\section*{Appendix: Gardner's sampling limit in a two-variable model}

\paragraph{Model.}
A synthesiser compares a reference of angular frequency $\omega_r=2\pi/T$ with an oscillator divided by $N$. The oscillator's angular frequency is linear, with slope $K_v>0$, in the voltage across a series $RC$ filter with $\tau=RC>0$. Let $\phi_k$ be the reference phase minus the divided phase just before $t=kT$, small enough that no cycle slips. At that instant the pump is assumed to deliver an impulse of charge $Q_k=IT\phi_k/2\pi$, which defines the pump current $I>0$. Put
\begin{equation}
\omega_n^2=\frac{IK_v}{2\pi NC},\qquad a=\omega_n^2T^2,\qquad b=\omega_n^2\tau T .
\end{equation}
The second variable, $y_k$, is $T$ times the excess of the divided angular frequency over $\omega_r$ just before the impulse.

Passing through the resistor, the charge advances the divided phase by $K_vRQ_k/N=b\phi_k$. Stored on the capacitor, it raises $y$ by $K_vTQ_k/NC=a\phi_k$. The divided phase then gains a further $y_{k+1}$ on the reference before the next sample, so
\begin{equation}
\begin{pmatrix}\phi_{k+1}\\ y_{k+1}\end{pmatrix}
=\begin{pmatrix}1-a-b&-1\\ a&1\end{pmatrix}
\begin{pmatrix}\phi_k\\ y_k\end{pmatrix}.
\end{equation}

\paragraph{Solution.}
The characteristic polynomial and its roots are
\begin{equation}
p(z)=z^2-(2-a-b)z+1-b,\qquad
z_\pm=1-\frac{a+b}{2}\pm\sqrt{\frac{(a+b)^2}{4}-a}.
\end{equation}
For distinct roots, a phase step $\phi_0$ with $y_0=0$ evolves as
\begin{equation}
\frac{\phi_k}{\phi_0}=\frac{(z_+-1)z_+^k-(z_--1)z_-^k}{z_+-z_-}.
\label{eq:step}
\end{equation}
All errors decay if and only if $|z_\pm|<1$. The substitution $z=(1+w)/(1-w)$ maps the unit disc onto $\mathrm{Re}\,w<0$ and gives
\begin{equation}
(1-w)^2p(z)=(4-a-2b)w^2+2bw+a .
\end{equation}
Since $a,b>0$, both roots lie in that half-plane precisely when $a+2b<4$.

\paragraph{Comparison with the general statement.}
Inserting $T=2\pi/\omega_r$ turns this condition into Gardner's limit for the second-order loop,
\begin{equation}
\omega_n^2<\frac{\omega_r^2}{\pi(\omega_r\tau+\pi)},
\label{eq:limit}
\end{equation}
which in the model is both necessary and sufficient. At equality the roots are $-1$ and $b-1$, so the surviving error alternates at half the reference frequency. The limit comes from sampling: as $T\to0$ at fixed $\omega_n$ and $\tau$,
\begin{equation}
p(e^{sT})/T^2\to s^2+\omega_n^2\tau s+\omega_n^2 ,
\end{equation}
whose roots have negative real parts at every positive gain.

Equation~\eqref{eq:limit} rests on the premise that $Q_k$ is fixed by the error before the correction. A rectangular pulse of height $I$, ended by the divider edge, would raise the divided angular frequency by $K_vIR/N=b\omega_r$ and thus carry $Q_k/(1+b)$ for $\phi_k>0$, to first order in the errors; the impulse model omits this factor.

\paragraph{Numbers.}
Take a 200 kHz reference and assume $N=4500$, $K_v/2\pi=50$ MHz/V, $R=50$ k$\Omega$ and $C=200$ pF. The output is at 900 MHz and $\tau/T=2.0$. Equation~\eqref{eq:limit} requires $\omega_n/2\pi<28.5$ kHz, or $I<0.576$ mA. The table gives the model's roots and Eq.~\eqref{eq:step} at this threshold and at two assumed currents.

\begin{center}
\begin{tabular}{ccccc}
\hline
$I$ (mA) & $\omega_n/2\pi$ (kHz) & $z_+$ & $z_-$ & $\phi_{10}/\phi_0$\\
\hline
0.400 & 23.7 & $0.539$ & $-0.206$ & $-0.0013$\\
0.576 & 28.5 & $0.600$ & $-1.000$ & $1.2485$\\
0.600 & 29.1 & $0.604$ & $-1.104$ & $3.3093$\\
\hline
\end{tabular}
\end{center}

Below the threshold the error decays, at the threshold it settles into an alternation at 100 kHz, and above it that alternation grows by a factor $|z_-|$ per reference cycle.

Only $z_-$ leaves the unit circle, at $I=0.576$ mA, as the plot of both moduli against the pump current shows for $\tau/T=2.0$ and the values of $N$, $K_v$ and $C$ above. Below 0.32 mA the roots are complex conjugates, and their common modulus $\sqrt{1-b}$ falls as the current rises. Beyond that current they are real: $z_+$ grows slowly and stays below one, while $z_-$ passes through zero at 0.36 mA and reaches $-1$ at Gardner's limit.

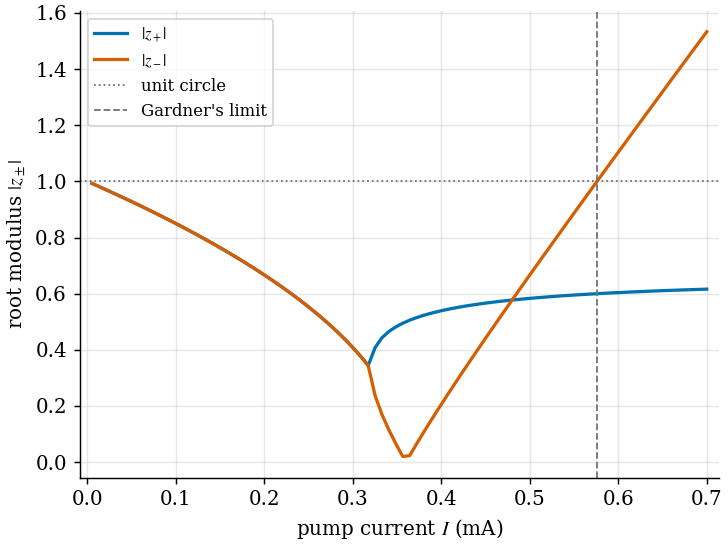

